Many of us read a 3σ contour as "99.7% inside, failures outside". In a plane of two variables, both halves of that reading are wrong. The example is a model racetrack memory without notches, in which two neighbouring domain walls start 100 nm apart with a point-like reader midway between them. Each shift adds an independent, zero-mean Gaussian error, assumed to be 5 nm rms, to each wall.

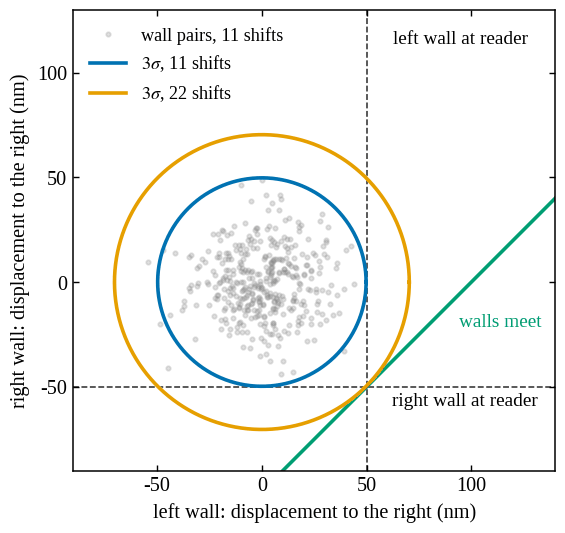

**1. Identify a point.** Each grey point is a pair of walls after 11 shifts, and its coordinates are the two displacements from the intended positions. The 400 points are laid out to follow the Gaussian distribution; they are not a random draw.

**2. Count outside the contour.** Count the grey points beyond the blue circle. The 99.7% rule predicts about one. For two independent Gaussian variables of equal width $\sigma$, however, the fraction outside radius $R$ is $e^{-R^2/2\sigma^2}$. At $R=3\sigma$ this is $e^{-4.5}\approx1.1\%$, or 4.4 points in 400. Your count should side with the second number.

**3. Find the failures.** A wall reaches the reader to the right of the vertical dashed line or below the horizontal one. None of the points you counted lies in either region. They are outliers, but not misreads: a large displacement does no harm here if it leads away from the reader, or if two moderate displacements combine to make it.

The circle is still useful, because for a straight boundary only the perpendicular distance from the centre matters. Where the circle touches a line, that line is 3σ away, and the probability beyond it is a one-sided tail of about 0.13%. Two such boundaries give about 0.26%, so the familiar small number belongs to the two dashed boundaries, not to the exterior of the circle. It amounts to one pair in 400, so the empty failure regions don't mean zero risk.

**4. Compare boundaries by distance.** Read the radius of the orange circle, which all but touches the green line, and divide it by the blue radius. Since $\sigma$ grows as the square root of the number of shifts, the square of your ratio tells you how many times more shifts the collision criterion allows.

**5. Check whether one failure contains another.** Follow the green line from end to end. It never enters the region above the horizontal dashed line and to the left of the vertical one. Every pair of walls that has met therefore also has at least one wall at or past the reader. This follows from the geometry alone and holds for any error distribution.

**6. Let the contour change shape.** If the two walls shared part of their errors, the circle would become an ellipse stretched along the rising diagonal, parallel to the green line. With each wall's own $\sigma$ unchanged, collisions would become rarer, while the risk of each wall reaching the reader would stay the same.